# Wall taper in a diffusion-limited selective recess

A layer is etched sideways out of a stack by a reactant that also attacks the two neighbouring layers, $S$ times more slowly at equal concentration. Under the premises of comment 2, when the front has reached the depth $L$, each wall has lost the thickness

$$y(x)=\frac{1}{S}\left[(L-x)+\frac{(L-x)^2}{2l}\right],\qquad l=\frac{D}{k_s},\qquad 0\le x\le L. \tag{1}$$

Here $x$ is the distance from the mouth, $D$ is the diffusivity of the reactant in the slot, and $k_s$ is its surface rate constant at the front.

**1. On "recess": the geometry and what $y$ counts.**

A Si₃N₄ layer of thickness $h$ lies between SiO₂ layers of thickness $b$. A trench cuts through the stack and exposes the edges of all layers in the plane $x=0$, the *mouth*. The coordinate $x$ runs along the layers into the stack. Etching begins at $t=0$ and opens a slot whose closed end, the nitride *front*, stands at $x=L(t)$, with $L(0)=0$. The two oxide faces that bound the slot are the *walls*. Nothing varies along the trench, so amounts of reactant are counted per unit length of trench.

The loss $y\ge 0$ belongs to one wall and is measured perpendicular to the layers. The local gap is therefore $h+2y$. An oxide layer with a slot on each side is thinned from both faces and keeps the thickness $b-2y$.

**2. On "diffusion-limited": the premises.**

- **P1.** A single dilute reactant, of number density $C(x,t)$, moves along the slot by Fick diffusion with a constant $D$. There is no flow, and $C$ is uniform across the gap.
- **P2.** Both surface reactions are irreversible and of first order. A unit area of front consumes $k_sC$ molecules per unit time, and a unit area of wall consumes $k_wC$. Both rate constants are fixed, and the products neither hinder the reactions nor redeposit.
- **P3.** Diffusion is quasi-steady: at each instant $C$ is the steady solution for the current geometry and the current concentration at the mouth.
- **P4.** The front stays flat, the mouth stays at $x=0$, and the oxide is not etched through. The wall slope is small, so a wall recedes perpendicular to the layers and its area is taken as its projected area.
- **P5.** In the reactant balance, consumption by the walls is left out and the gap is kept at $h$.
- **P6.** The concentration at the mouth is a constant, $C_0$.

These premises set the range of validity of (1). Comment 7 removes P6, and comments 12 and 13 remove P5.

**3. On "intrinsic selectivity": a ratio of speeds at equal concentration.**

A rate constant counts molecules, whereas a selectivity compares thicknesses. To pass from one to the other, let $q_f$ be the number of reactant molecules consumed per unit volume of nitride removed. It is the number of molecules needed per formula unit times the number density of formula units. Let $q_w$ be the same quantity for the oxide. With $C_f$ the concentration at the front, the front and the wall recede at the speeds

$$v=\frac{dL}{dt}=\frac{k_sC_f}{q_f},\qquad \frac{\partial y}{\partial t}=\frac{k_wC(x,t)}{q_w}. \tag{2}$$

The intrinsic selectivity is the ratio of these speeds when both surfaces see the same concentration:

$$S=\frac{k_s/q_f}{k_w/q_w}=\rho\,\frac{k_s}{k_w},\qquad \rho=\frac{q_w}{q_f}. \tag{3}$$

The concentration cancels because both reactions have the same order. In the slot the two surfaces see different concentrations, and dividing the second of equations (2) by the first gives

$$\frac{\partial y}{\partial t}=\frac{v}{S}\,\frac{C(x,t)}{C_f}. \tag{4}$$

Transport thus enters the wall loss per unit advance of the front through the ratio $C/C_f$. Equation (4) uses neither P5 nor P6.

**4. On $l=D/k_s$: where the length comes from.**

By P1, P3 and P5, no reactant is stored or lost between mouth and front. The flux $-D\,\partial C/\partial x$ is then the same at every $x$, and $C$ is linear in $x$. At the front the arriving flux equals the consumption:

$$-D\,\frac{\partial C}{\partial x}=k_sC_f .$$

The gradient is therefore $-C_f/l$. Following the straight line back from the front towards the mouth,

$$C(x)=C_f\left(1+\frac{L-x}{l}\right). \tag{5}$$

Continued past the front, this line would reach zero at $x=L+l$, which gives $l$ its geometrical meaning. Setting $x=0$ in (5) and using P6 fixes the concentration at the front:

$$C_f=\frac{C_0}{1+L/l}. \tag{6}$$

The flux is $k_sC_f=C_0/(1/k_s+L/D)$. It meets two resistances in series, $1/k_s$ for the reaction and $L/D$ for the slot, and $L/l$ is the ratio of the second to the first. At $L=l$ they are equal and the front sees half the concentration at the mouth.

**5. On "recessed to $L$": how long that takes.**

Let $v_0=k_sC_0/q_f$ be the speed of a front exposed to $C_0$. Equations (2) and (6) give

$$\frac{dL}{dt}=\frac{v_0}{1+L/l}.$$

Multiplying by $1+L/l$ and integrating from $L=0$ at $t=0$,

$$v_0t=L+\frac{L^2}{2l},\qquad L(t)=l\left(\sqrt{1+\frac{2v_0t}{l}}-1\right). \tag{7}$$

The positive root of the quadratic is taken because $L\ge0$. The depth grows as $v_0t$ for $L\ll l$ and as $\sqrt{2lv_0t}$ for $L\gg l$.

P3 treats the diffusion time $L^2/D$ as short compared with the time $L/v$ over which the geometry changes. Since $v=DC_0/[q_f(l+L)]$, the ratio of the two times is

$$\frac{vL}{D}=\frac{C_0}{q_f}\,\frac{L}{l+L}<\frac{C_0}{q_f}. \tag{8}$$

The condition $C_0\ll q_f$ therefore separates the two time scales at every depth.

**6. On the wall integral: the lower limit and the change of variable.**

A point of the wall at $x$ is covered by nitride until the front passes it. Its loss is zero up to that instant, $t_x$, and accumulates afterwards according to (4):

$$y(x)=\frac1S\int_{t_x}^{t}\frac{C(x,t')}{C_f(t')}\,v(t')\,dt'.$$

Because $v>0$, the front position $L'=L(t')$ increases monotonically and can replace the time as the variable of integration. Then $v\,dt'=dL'$, the lower limit becomes $L'=x$, and the upper limit becomes $L'=L$. The concentration ratio is given by (5), taken with the front at its position $L'$ of that moment and with $x$ held fixed:

$$y(x)=\frac1S\int_x^L\left(1+\frac{L'-x}{l}\right)dL'. \tag{9}$$

With $u'=L'-x$ the integral runs from $0$ to $u=L-x$, the distance of the wall point behind the front:

$$y=\frac1S\int_0^{u}\left(1+\frac{u'}{l}\right)du'=\frac1S\left(u+\frac{u^2}{2l}\right).$$

This is (1). The first term is the loss the wall would suffer if it saw the same concentration as the front. The second is the extra loss from the higher concentration that must stand behind the front to drive reactant towards it.

Both ends of the profile can be checked directly. At $x=L$ the wall has just been uncovered, and (1) gives zero. At $x=0$ the wall has seen $C_0$ for the whole time and must have lost $v_0t/S$. Equation (1) gives $[L+L^2/(2l)]/S$, which is the same by (7).

**7. On what is missing from the result: $C_0$ and $t$.**

Equation (9) was built from (4) and (5), and neither uses P6. The result (1) therefore holds for a mouth concentration that varies in time, provided P3 still holds. An interval with no reactant moves neither surface and adds nothing. At a fixed final depth and fixed $D$, $k_s$ and $S$, diluting or pulsing the reactant changes the etch time and leaves the profile unchanged.

The same is true of a transport resistance outside the slot. Let the mouth be fed from a reservoir at $C_\infty$ through a transfer coefficient $k_m$, so that $k_m(C_\infty-C_0)=k_sC_f$. Inserting $C_0=C_f(1+L/l)$ from (5) gives

$$C_f=\frac{C_\infty}{1+k_s/k_m+L/l}.$$

The added resistance slows the front, but it slows the wall by the same factor and leaves $C/C_f$ as it was. Identical slots at different heights in a trench may thus be supplied differently and reach different depths, yet each obeys (1) with its own $L$.

**8. On "etch rate times exposure time": why that product is too large.**

By (7), the wall at $x$ has been exposed for the time

$$t-t_x=\frac{1}{v_0}\left[(L-x)+\frac{L^2-x^2}{2l}\right].$$

Multiplying this by the wall speed at the mouth, $v_0/S$, gives an estimate $y_{\rm exp}$ that contains $L^2-x^2$ where (1) contains $(L-x)^2$. Since $L^2-x^2-(L-x)^2=2x(L-x)$,

$$y_{\rm exp}-y=\frac{x\,(L-x)}{S\,l}. \tag{10}$$

The difference vanishes at both ends and is greatest at mid-depth, where it equals $L^2/(4Sl)$. The estimate allows for the slowing of the front, but it assigns the concentration $C_0$ to interior points that see less. Agreement at the mouth and at the front is therefore no test of the shape between them. The loss lies between two bounds:

$$\frac{L-x}{S}\le y\le y_{\rm exp}.$$

**9. On "taper": the slope, the curvature and the fast-transport limit.**

Differentiating (1) at fixed $L$,

$$-\frac{\partial y}{\partial x}=\frac1S\left(1+\frac{L-x}{l}\right),\qquad \frac{\partial^2y}{\partial x^2}=\frac{1}{Sl}. \tag{11}$$

The slot is widest at the mouth and narrows towards the front. The magnitude of the slope is $1/S$ at the front, whatever the value of $l$, because freshly uncovered wall sees the same concentration as the front. It rises linearly to $(1+L/l)/S$ at the mouth, so the small slope assumed in P4 means $1+L/l\ll S$.

Since $x$ and $L$ enter (1) through their difference, the wall is a parabolic arc of fixed shape that travels with the front. Further etching carries the existing profile inwards and adds a steeper piece at the mouth.

Fast transport means $D\to\infty$ at fixed rate constants and depth, so that $L/l\to0$. Then

$$y\to\frac{L-x}{S}, \tag{12}$$

a straight taper with slope of magnitude $1/S$ on each wall. The full gap narrows inwards with twice that slope. The taper survives in a uniform concentration because points nearer the mouth have been exposed for longer. Equation (1) exceeds (12) by the factor $1+(L-x)/(2l)$, so the excess stays within a fraction $\delta$ of the linear value along the whole wall if $L\le2\delta l$. The quadratic term overtakes the linear one at a distance $2l$ behind the front.

**10. On the selectivity of the finished recess: it depends on depth.**

Define the apparent selectivity as the depth reached divided by the loss at the mouth. From (1),

$$S_{\rm app}=\frac{L}{y(0)}=\frac{S}{1+L/(2l)}. \tag{13}$$

It falls with depth although no rate constant changes. If the loss per wall may not exceed $y_{\max}$, the condition $y(0)\le y_{\max}$ can be solved for $S$ at fixed $l$ and $L$, or for $L$ at fixed $l$ and $S$:

$$S\ge\frac{L+L^2/(2l)}{y_{\max}},\qquad L\le l\left(\sqrt{1+\frac{2Sy_{\max}}{l}}-1\right). \tag{14}$$

The parameters $S$ and $l$ both contain $k_s$, and by (3) their product $Sl=\rho D/k_w$ is free of it. In terms of the rate constants the loss at the mouth is

$$y(0)=\frac{k_wL}{\rho k_s}+\frac{k_wL^2}{2\rho D}. \tag{15}$$

The two ways of raising $S$ are therefore not equivalent. Lowering $k_w$ reduces both terms in proportion. Raising $k_s$ reduces the first and leaves the second untouched. As $k_s\to\infty$ the intrinsic selectivity grows without bound, while the loss tends to the floor $k_wL^2/(2\rho D)$: diffusion then sets the etch time, and the wall is attacked throughout that time.

**11. On reading $S$ and $l$ from a profile: two losses determine both.**

The loss at the mouth fixes one combination of the two parameters. A second reading at mid-depth separates them. Write $y_0=y(0)$ and $y_m=y(L/2)$, so that

$$Sy_0=L+\frac{L^2}{2l},\qquad Sy_m=\frac L2+\frac{L^2}{8l}.$$

The combination $4y_m-y_0=L/S$ removes the quadratic term, and $y_0-2y_m=L^2/(4Sl)$ removes the linear one. Hence

$$S=\frac{L}{4y_m-y_0},\qquad l=\frac{L}{4}\,\frac{4y_m-y_0}{y_0-2y_m}. \tag{16}$$

Neither the etch time nor the concentration is needed. A straight wall has $y_0=2y_m$, which corresponds to $l\to\infty$.

**12. On a wall that is etched yet consumes nothing: removing P5.**

P5 leaves two things out of the reactant balance: the walls take up reactant, and their retreat widens the path for diffusion. Both can be restored together. In a slice of the slot, the net diffusive inflow must equal the consumption by two walls:

$$\frac{\partial}{\partial x}\left[(h+2y)\,D\,\frac{\partial C}{\partial x}\right]=2k_wC. \tag{17}$$

Seek a solution that again travels with the front, $y=Y(u)$ and $C=C_f(t)\,c(u)$, with $u=L-x$, $Y(0)=0$ and $c(0)=1$. From here on a prime on $Y$ or $c$ denotes $d/du$. At fixed $x$ one has $\partial y/\partial t=vY'$, so (4) becomes

$$c=SY'.$$

At the front the gap is still $h$, and the flux condition reads $Dc'(0)=k_s$. Integrating (17) from the front to $u$ gives

$$(h+2Y)\,Dc'=hk_s+2k_w\int_0^u c\,du'=hk_s+2k_wSY.$$

By (3), $k_wS=\rho k_s$, so the right side is $k_s(h+2\rho Y)$. Substituting $c'=SY''$ and writing $\eta=2Y/h$,

$$Y''=\frac{1}{Sl}\,\frac{1+\rho\eta}{1+\eta},\qquad Y(0)=0,\qquad Y'(0)=\frac1S. \tag{18}$$

The steps can be reversed, and the condition at the mouth is met by choosing $C_f=C_0/c(L)$. A solution of (18) therefore solves the problem without P5.

Each of the two restored effects has its own place in (18). In the numerator, $\rho\eta$ is the consumption by the walls between $u$ and the front, divided by the consumption at the front. It steepens the concentration profile. In the denominator, $\eta$ is the fractional widening of the gap, which flattens that profile. Setting both to zero gives $Y''=1/(Sl)$, whose solution is the parabola (1), written from now on as $Y_0(u)$. P5 thus amounts to $\eta\ll1$ and $\rho\eta\ll1$. For $\rho=1$ the two effects cancel, and (1) solves (18) whatever the size of $\eta$.

**13. On the size of what P5 leaves out: a bound and a quadrature.**

The factor in (18) can be written as

$$\frac{1+\rho\eta}{1+\eta}=1+(\rho-1)\,\frac{\eta}{1+\eta}.$$

For $\eta\ge0$ it lies between $1$ and $\rho$ and is positive, so $Y$ increases with $u$. Integrating twice gives $Y\le\max(1,\rho)\,Y_0$. Along the whole wall, therefore,

$$\eta\le\varepsilon,\qquad \varepsilon=\max(1,\rho)\,\frac{2Y_0(L)}{h}.$$

The difference $Y-Y_0$ starts with zero value and zero slope, so it is the double integral of its second derivative:

$$Y-Y_0=\frac{\rho-1}{Sl}\int_0^u(u-u')\,\frac{\eta(u')}{1+\eta(u')}\,du'.$$

Its sign is that of $\rho-1$. Because $\eta/(1+\eta)$ increases with $\eta$,

$$|Y-Y_0|\le|\rho-1|\,\frac{\varepsilon}{1+\varepsilon}\,\frac{u^2}{2Sl}. \tag{19}$$

This bound can be evaluated from (1) without solving (18).

To obtain $Y$ itself, multiply (18) by $2S^2Y'$ and integrate from the front. The result is $(SY')^2=1+(2S/l)\,\Phi(Y)$, where $\Phi$ is the integral of the factor $(1+\rho\eta)/(1+\eta)=\rho+(1-\rho)/(1+\eta)$ with respect to $Y$:

$$\Phi(Y)=\rho Y+(1-\rho)\,\frac h2\,\ln\left(1+\frac{2Y}{h}\right). \tag{20}$$

Taking the positive root and separating the variables,

$$u=S\int_0^{Y}\frac{ds}{\sqrt{1+(2S/l)\,\Phi(s)}}. \tag{21}$$

The loss at the mouth is the upper limit $Y$ for which this integral gives $u=L$.

**14. On a diffusivity that grows with the gap.**

Suppose, in place of the constant diffusivity of P1, that the local diffusivity is proportional to the local gap. It is then $D(1+\eta)$, where $D$ is its value at the gap $h$ and $l=D/k_s$ as before. The left side of the integrated balance in comment 12 gains one factor $1+\eta$, and the right side is unchanged. Thus

$$Y''=\frac{1}{Sl}\,\frac{1+\rho\eta}{(1+\eta)^2}.$$

Splitting the factor into $\rho/(1+\eta)+(1-\rho)/(1+\eta)^2$ and integrating, one finds that (21) holds with

$$\Phi=\frac h2\left[\rho\ln(1+\eta)+(1-\rho)\,\frac{\eta}{1+\eta}\right]. \tag{22}$$

The factor tends to $1$ as $\eta\to0$, so (1) is again the limit of small wall loss. For $\rho\le2$ one has $1+\rho\eta\le(1+\eta)^2$, and (1) is an upper bound on the loss.

**15. On the numbers: a Si₃N₄ recess in a memory stack.**

Take nitride layers with $h$ = 30 nm between oxide layers with $b$ = 20 nm. The nitride is to be recessed by a vapour to $L$ = 2000 nm, with an allowed loss of $y_{\max}$ = 2.5 nm per wall. The following round values are assumed parameters of a model etch, and the results belong to that model:

| Assumed parameter | Value |
|---|---|
| Diffusivity in the slot, $D$ | 3 × 10⁻⁶ m²/s |
| Rate constant at the front, $k_s$ | 2 m/s |
| Intrinsic selectivity, $S$ | 1000 |
| Concentration at the mouth, $C_0$ | 1.5 × 10²⁰ m⁻³ |
| Reactant demand of the nitride, $q_f$ | 1.5 × 10²⁹ m⁻³ |
| Ratio of demands, $\rho$ | 0.5 |

These give $l$ = 1500 nm, $L/l$ = 1.33, $v_0$ = 2 nm/s and, by (3), $k_w$ = 0.00100 m/s. By (7) the recess takes 1667 s, against 1000 s with fast transport. The ratio of time scales in (8) stays below 1.0 × 10⁻⁹.

At the end of the etch, equations (5), (6), (12), (1) and (10) give the following profile:

| Position | $C/C_0$ | Linear taper (nm) | Loss $y$ (nm) | $y_{\rm exp}$ (nm) | Oxide left, $b-2y$ (nm) |
|---|---|---|---|---|---|
| Mouth | 1 | 2.00 | 3.33 | 3.33 | 13.3 |
| $x=L/4$ | 0.857 | 1.50 | 2.25 | 2.75 | 15.5 |
| $x=L/2$ | 0.714 | 1.00 | 1.33 | 2.00 | 17.3 |
| $x=3L/4$ | 0.571 | 0.50 | 0.58 | 1.08 | 18.8 |
| Front | 0.429 | 0 | 0 | 0 | 20.0 |

By (11) the wall slope rises in magnitude from 0.00100 at the front to 0.00233 at the mouth. The apparent selectivity (13) is 600. The linear taper would meet the allowance, but the loss of 3.33 nm given by (1) exceeds it. By (14), the allowance limits the depth to 1622 nm, or, at the full depth and the same $l$, requires a selectivity of about 1333.

By (15), doubling $S$ through a halved $k_w$ lowers the loss at the mouth to 1.67 nm. Doubling it through a doubled $k_s$ lowers the loss to 2.33 nm, and no increase of $k_s$ brings it below 1.33 nm.

For this stack $\varepsilon$ = 0.222, and (19) bounds the error that P5 causes at the mouth by 0.12 nm. Solving (21) with (20), which includes wall consumption and widening, gives a loss of 3.30 nm. This is 0.036 nm less than (1), within the bound and with the sign expected for $\rho<1$. With a diffusivity proportional to the gap, (21) with (22) gives 3.23 nm. In all three treatments the loss at the mouth exceeds the allowance of 2.5 nm, which the fast-transport value of 2.00 nm would have met.

Comment 8 places the loss (1) between the linear taper (12) and the exposure-time estimate $y_{\rm exp}$, and the three are plotted along the wall for $L$ = 2000 nm, $l$ = 1500 nm and $S$ = 1000. The loss follows the linear taper near the front and rises above it towards the mouth, crossing the allowance of 2.5 nm, which the linear taper never reaches. The estimate $y_{\rm exp}$ agrees with (1) at both ends but bends the opposite way and is 0.67 nm too large at mid-depth.

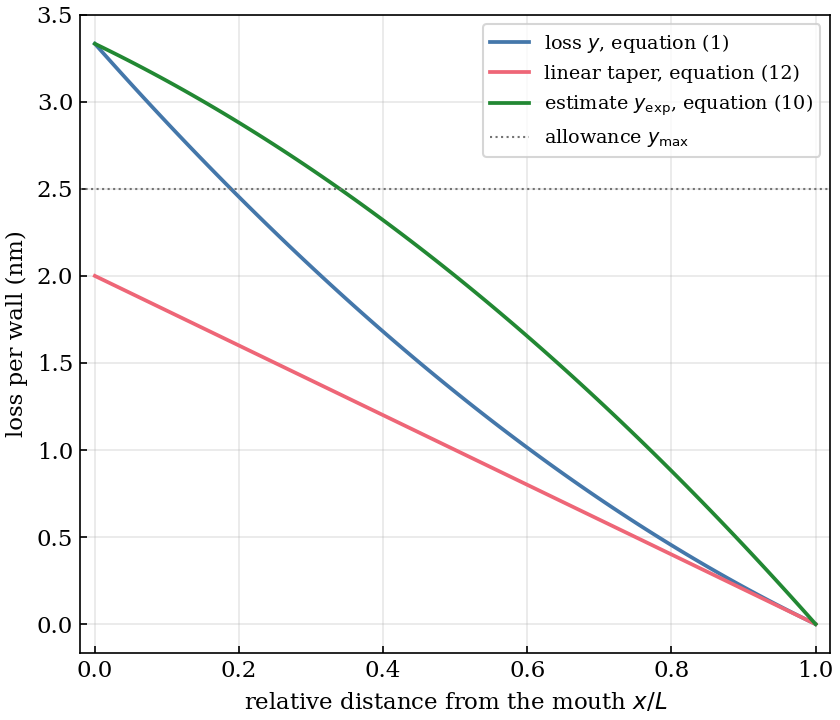

